# Residual porosity set by gas trapped in closed pores

## The system and the result

A sintered copper die attach contains pores that have lost their connection to the outside. A shell on the copper particles has decomposed, and each closed pore holds carbon dioxide from that reaction. The surface of the copper pulls the pore inward. As the pore shrinks, the trapped gas is compressed and pushes back. The task is to find the size at which shrinkage ends.

The following conventions hold throughout.

- A pore is a sphere of radius $r$ and volume $V=\tfrac{4}{3}\pi r^3$. Closure is the moment at which the pore seals. There the radius is $r_0$, the volume is $V_0$ and the gas pressure is $p_0$.
- All pressures are absolute, and $p_0$ refers to the sintering temperature $T$.
- The copper surface has the energy $\gamma$ per unit area, the same in all directions.
- The gas is ideal, does not dissolve in copper, and keeps its number of molecules $N$ after closure. The temperature stays at $T$.
- The external pressure on the joint is set to zero. A later section restores it.

Two dimensionless quantities carry the whole problem:

$$x=\frac{r}{r_0},\qquad \beta=\frac{p_0r_0}{2\gamma}.$$

The first is the relative radius. The second compares the gas pressure at closure with $2\gamma/r_0$, the inward pull of the surface at closure. The result is that for $\beta<1$ the pore shrinks towards a final volume $V_s$ with

$$\boxed{\frac{V_s}{V_0}=\left(\frac{p_0r_0}{2\gamma}\right)^{3/2}}$$

This is a ratio of pore volumes. Its conversion to a ratio of porosities follows near the end.

For numbers, take a pore diameter at closure of 300 nm, so that $r_0$ is 150 nm, and a temperature of 573 K. The model uses an assumed surface energy of 1.5 J/m² and an assumed closure pressure of 5 MPa. These give $\beta=$ 0.250, which satisfies $\beta<1$. The numbers that follow belong to this model of a copper joint.

## First derivation: minimum of the free energy

This route compares states of different pore radius and asks which has the lowest free energy. It needs no statement about how copper moves.

**Step 1: the surface.** The pore surface has area $4\pi r^2$ and contributes

$$F_{\text{surf}}=4\pi r^2\gamma .$$

This term falls as the pore shrinks.

**Step 2: the gas.** At constant temperature and constant $N$, the Helmholtz free energy of the gas changes by $dF_{\text{gas}}=-p\,dV$. The ideal gas law gives $pV=p_0V_0$. Integration from closure to volume $V$ yields

$$F_{\text{gas}}(V)-F_{\text{gas}}(V_0)=-\int_{V_0}^{V}\frac{p_0V_0}{V'}\,dV'=-p_0V_0\ln\frac{V}{V_0}.$$

For $V<V_0$ the logarithm is negative, so the gas term rises as the pore shrinks.

**Step 3: the sum.** Copper that moves into the pore keeps its bulk free energy, and the areas of all other interfaces are held fixed. With zero external pressure, no work is exchanged with the surroundings. Apart from a constant, the free energy is therefore

$$F(r)=4\pi r^2\gamma-\frac{4\pi r_0^3p_0}{3}\ln\frac{r^3}{r_0^3}.$$

Since $\ln(r^3/r_0^3)=3\ln x$, division by $4\pi r_0^2\gamma$ gives

$$\Phi(x)=\frac{F}{4\pi r_0^2\gamma}=x^2-\frac{p_0r_0}{\gamma}\ln x=x^2-2\beta\ln x .$$

**Step 4: the minimum.** The first two derivatives are

$$\Phi'(x)=2x-\frac{2\beta}{x},\qquad \Phi''(x)=2+\frac{2\beta}{x^2}.$$

The second derivative is positive for every $x>0$, so $\Phi$ is convex and has at most one minimum. Setting the first derivative to zero gives

$$x_s^2=\beta,\qquad x_s=\sqrt{\beta}.$$

**Step 5: the direction.** At constant temperature and without external work, a spontaneous change lowers $F$. At closure $x=1$ and $\Phi'(1)=2(1-\beta)$. Three cases follow:

- For $\beta<1$ the slope is positive. The free energy falls when $x$ decreases, and the pore shrinks until $x=\sqrt\beta$.
- For $\beta=1$ the pore is at its minimum when it closes and keeps its size.
- For $\beta>1$ the slope is negative, and the pore grows.

This explains the condition $p_0r_0<2\gamma$: it states that the pore shrinks after closure.

**Step 6: the volume.** The volume scales as the cube of the radius, so

$$\frac{V_s}{V_0}=x_s^3=\beta^{3/2}=\left(\frac{p_0r_0}{2\gamma}\right)^{3/2}.$$

In the model, the final radius is 75 nm and the pore keeps 12.5 % of its volume at closure. The gas pressure has then risen from 5 MPa to $p_0V_0/V_s=$ 40 MPa.

## Second derivation: flow of the copper around the pore

This route uses a balance of forces and a law of flow. It follows the radius in time and finds where the motion ends. No free energy is minimised.

**Step 1: the velocity field.** Treat the copper as an incompressible medium with linear viscosity $\eta$, which fills the space around the pore. Let $s$ be the distance from the pore centre and $\dot r=dr/dt$ the velocity of the pore wall. Incompressibility requires the same volume flow through every sphere around the pore, $4\pi s^2v(s)=4\pi r^2\dot r$. Hence

$$v(s)=\frac{r^2\dot r}{s^2}.$$

**Step 2: the stress.** Count tensile stress as positive. The radial strain rate is $dv/ds=-2r^2\dot r/s^3$, and each of the two tangential strain rates is $v/s=r^2\dot r/s^3$. With a pressure $P$ in the copper, the stresses are

$$\sigma_{ss}=-P-\frac{4\eta r^2\dot r}{s^3},\qquad \sigma_{\theta\theta}=-P+\frac{2\eta r^2\dot r}{s^3}.$$

Without inertia and body forces, the radial balance reads

$$\frac{d\sigma_{ss}}{ds}+\frac{2(\sigma_{ss}-\sigma_{\theta\theta})}{s}=0 .$$

The viscous parts contribute $12\eta r^2\dot r/s^4$ and $-12\eta r^2\dot r/s^4$, which cancel. What remains is $dP/ds=0$. The pressure in the copper is thus uniform and equals its value far away, which is zero here. At the pore wall, $s=r$, the radial stress is

$$\sigma_{ss}(r)=-\frac{4\eta\dot r}{r}.$$

**Step 3: the pull of the surface.** Let the surface carry a tension $\gamma$ per unit length. Cut the pore surface along its equator. The tension acts on a rim of length $2\pi r$ with the force $2\pi r\gamma$. Spread over the cross-section $\pi r^2$, it corresponds to an inward pressure of $2\gamma/r$.

**Step 4: forces on the wall.** Count forces per area as positive when they point away from the pore centre. The gas contributes $+p$, the surface tension $-2\gamma/r$, and the copper outside the wall $+\sigma_{ss}(r)$. The wall has no mass, so the three add to zero:

$$p-\frac{2\gamma}{r}-\frac{4\eta\dot r}{r}=0 .$$

Solving for the wall velocity gives

$$\dot r=-\frac{2\gamma-pr}{4\eta}.$$

An empty pore, $p=0$, shrinks at the constant speed $\gamma/(2\eta)$.

**Step 5: the gas.** The ideal gas law at constant temperature gives $p=p_0r_0^3/r^3=p_0/x^3$. Then $pr=p_0r_0/x^2=2\gamma\beta/x^2$, and the equation of motion becomes

$$\frac{dx}{dt}=-\frac{1}{\tau}\left(1-\frac{\beta}{x^2}\right),\qquad \tau=\frac{2\eta r_0}{\gamma}.$$

The time $\tau$ is the time an empty pore needs to vanish.

**Step 6: the solution.** Let $\beta<1$ and start from $x=1$ at $t=0$. Separation of variables gives

$$\frac{t}{\tau}=\int_x^1\frac{x'^2}{x'^2-\beta}\,dx'=\int_x^1\left(1+\frac{\beta}{x'^2-\beta}\right)dx'.$$

The antiderivative of the second term is $\tfrac12\sqrt\beta\,\ln\dfrac{x'-\sqrt\beta}{x'+\sqrt\beta}$. Inserting the limits yields

$$\frac{t}{\tau}=1-x+\frac{\sqrt\beta}{2}\ln\frac{(1-\sqrt\beta)(x+\sqrt\beta)}{(1+\sqrt\beta)(x-\sqrt\beta)} .$$

For $\sqrt\beta<x<1$ the velocity is negative, so the radius falls. As $x$ approaches $\sqrt\beta$, the logarithm grows without bound. The pore therefore approaches $x=\sqrt\beta$ and does not pass it in any finite time. Its limiting volume is

$$\frac{V_s}{V_0}=\left(\sqrt\beta\right)^3=\left(\frac{p_0r_0}{2\gamma}\right)^{3/2},$$

which is the result of the first derivation.

**Step 7: how the pore comes to rest.** Write $x=\sqrt\beta+\delta$ with small $\delta$. The derivative of $1-\beta/x^2$ at $x=\sqrt\beta$ is $2/\sqrt\beta$, so to first order

$$\frac{d\delta}{dt}=-\frac{2}{\tau\sqrt\beta}\,\delta .$$

The remaining distance decays exponentially with the time constant $\tau\sqrt\beta/2$. "Stops shrinking" thus means an exponential approach to the final size.

With an assumed viscosity of 1 GPa s, $\tau$ is 200 s. The radius comes within 1 % of its final value after 309 s. The viscosity sets this time, but it does not appear in the final volume.

## What each route assumes

### Premises shared by both routes

Both derivations use a spherical pore, a uniform $\gamma$, constant temperature, a fixed number of gas molecules and the ideal gas law. Both set the external pressure to zero. Two of these premises can be relaxed with little work.

**External pressure.** Let a hydrostatic pressure $p_e$ act on the copper. In the first route it adds the term $p_eV$ to the free energy. In the second it sets $P=p_e$ far from the pore. Either way, the condition at rest becomes

$$\frac{p_0}{x^3}=\frac{2\gamma}{r_0x}+p_e .$$

Let $p_s=2\gamma/(r_0\sqrt\beta)$ be the final gas pressure without external pressure. Multiplication by $r_0x^3/(2\gamma)$ turns the condition into

$$x^2\left(1+\frac{p_e}{p_s}\frac{x}{\sqrt\beta}\right)=\beta .$$

For $p_e>0$ the bracket exceeds 1, so $x<\sqrt\beta$. The bracket is then smaller than $1+p_e/p_s$. Together these bounds give

$$\beta^{3/2}\left(1+\frac{p_e}{p_s}\right)^{-3/2}<\frac{V_s}{V_0}<\beta^{3/2}.$$

The external pressure may be dropped when $p_e\ll p_s$. In the model, $p_s$ is 40 MPa. With $p_e$ equal to 0.1 MPa, the remaining volume is 12.5 % of that at closure. With 10 MPa it is 9.21 %. The formula without external pressure gives 12.5 %.

**Volume of the molecules.** Suppose each molecule makes a volume $b$ unavailable to the others, so that $p(V-Nb)=Nk_BT$. Let $\varphi=Nb/V_0$ be the blocked fraction of the pore at closure. The gas law at closure gives

$$\varphi=\frac{p_0b}{k_BT+p_0b}.$$

During shrinkage $p=p_0(1-\varphi)/(x^3-\varphi)$. Equating this to $2\gamma/(r_0x)$ yields

$$x^2-\frac{\varphi}{x}=\beta(1-\varphi).$$

The left side increases with $x$, so there is one solution. At $x=\sqrt\beta$ the left side minus the right side equals $-\varphi(1-\beta^{3/2})/\sqrt\beta$, which is negative for $\beta<1$. The solution therefore lies above $\sqrt\beta$, and the pore stops at a larger size than with an ideal gas. For an assumed $b$ of 0.07 nm³, the remaining volume is 17.7 % instead of 12.5 %. The ideal gas law is thus a premise to check against the final pressure $p_s$, because the gas is densest there.

The remaining volume rises with the closure pressure in all three curves, and the ideal-gas result without external pressure lies between the two corrected ones: the volume of the molecules raises it, and external pressure lowers it. The curves show $V_s/V_0$ against $p_0$ for a pore diameter at closure of 300 nm, a temperature of 573 K and a surface energy of 1.5 J/m². One correction takes $b$ as 0.07 nm³ without external pressure, the other takes $p_e$ as 10 MPa with an ideal gas.

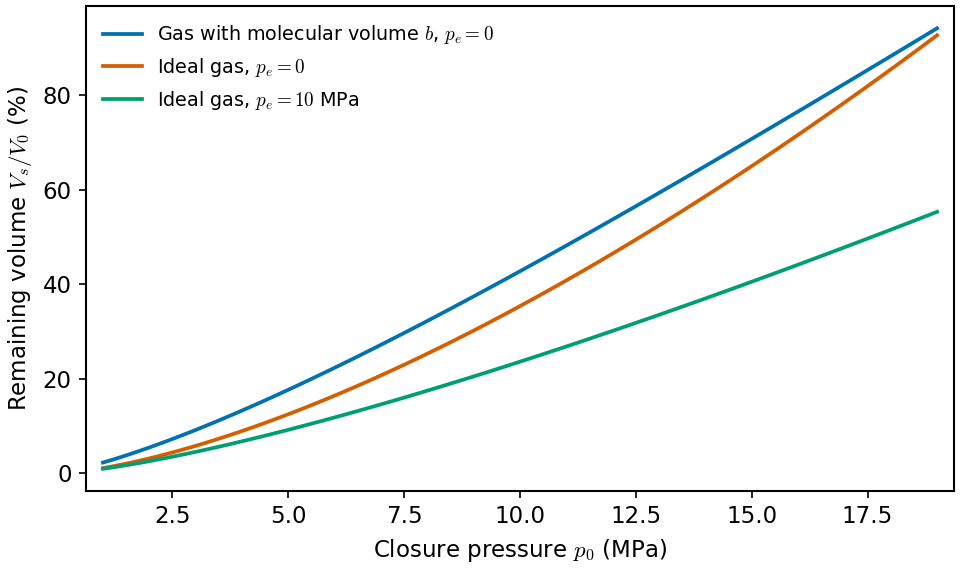

### Premises of the free-energy route

- The copper can rearrange by some path, so that the minimum can be reached. The path and its speed do not enter.
- The bulk free energy of the copper does not depend on the pore radius. This leaves out stored elastic energy.
- The areas of grain boundaries and outer surfaces do not change with the pore radius.
- The quantity $\gamma$ is the free energy needed to create a unit area of surface.

This route gives the final state and the direction of change. It gives no time.

### Premises of the flow route

- The copper flows as an incompressible medium with a constant linear viscosity. Elastic strain, inertia and body forces are left out.
- The quantity $\gamma$ is a tension in the surface. It equals the surface energy per area if that energy does not change when the surface is stretched.
- The pore is surrounded by copper without limit.

The last premise can be relaxed. Enclose the pore in a copper shell of outer radius $R$ with zero radial stress at $s=R$. Then $P=-4\eta r^2\dot r/R^3$, and the stress at the pore wall becomes

$$\sigma_{ss}(r)=-\frac{4\eta\dot r}{r}\,(1-f),\qquad f=\frac{r^3}{R^3},$$

where $f$ is the porosity of the shell with its pore. The wall velocity is now

$$\dot r=-\frac{2\gamma-pr}{4\eta(1-f)} .$$

It vanishes at the same radius as before. The finite thickness of this shell changes the time to reach a given size, but not the final size. As the pore shrinks, $f$ falls from its value $f_0$ at closure. The time to reach a given radius therefore lies between $(1-f_0)t$ and $t$, where $t$ is the time in unlimited copper.

## Using the result

**From pore volume to porosity.** Let all pores be alike, and let the volume of solid copper stay constant. The ratio of pore volume to solid volume is $f/(1-f)$, and it scales with $V/V_0$. With $y=V_s/V_0$ the final porosity is

$$f_s=\frac{f_0\,y}{1-f_0+f_0\,y}.$$

For an assumed porosity at closure of 8 %, the model ends at 1.08 %. The ratio $f_s/f_0$ is 0.134, while $y$ is 0.125. The two differ because the total volume of the joint shrinks along with the pores.

**Effect of the closure pressure.** The table keeps the pore diameter and surface energy of the model and varies $p_0$.

| $p_0$ (MPa) | $\beta$ | Final radius (nm) | $V_s/V_0$ (%) | Final gas pressure (MPa) |
|---|---|---|---|---|
| 2 | 0.100 | 47.4 | 3.16 | 63.2 |
| 5 | 0.250 | 75 | 12.5 | 40 |
| 10 | 0.500 | 106 | 35.4 | 28.3 |
| 15 | 0.750 | 130 | 65.0 | 23.1 |

More gas at closure leaves a larger pore at a lower final pressure. The reason is that the final pressure equals $2\gamma/r_s$, where $r_s=r_0\sqrt\beta$ is the final radius, and a larger pore has a weaker inward pull.

**A limit for the closure pressure.** Solving the result for $p_0$ gives

$$p_0=\frac{2\gamma}{r_0}\left(\frac{V_s}{V_0}\right)^{2/3}.$$

If at most 1 % of the pore volume at closure may remain, the model allows a closure pressure of up to 0.928 MPa.

**Gas released after closure.** The condition $p=2\gamma/r_s$ and the gas law $p\cdot\tfrac43\pi r_s^3=Nk_BT$ combine to

$$r_s^2=\frac{3Nk_BT}{8\pi\gamma}.$$

The final volume is therefore proportional to $N^{3/2}$. If the shell goes on decomposing after closure and doubles the number of molecules in the pore, the final volume grows by the factor $2^{3/2}$.

**Pores that merge.** Let two equal pores at their final size join and keep all their gas. The new pore holds $2N$ molecules and settles at the volume $2^{3/2}V_s$. Before the merger the two pores together had the volume $2V_s$. The total pore volume thus grows by the factor $\sqrt2$, although no gas was added. The formula for $V_s/V_0$ accordingly applies to pores that remain separate after closure.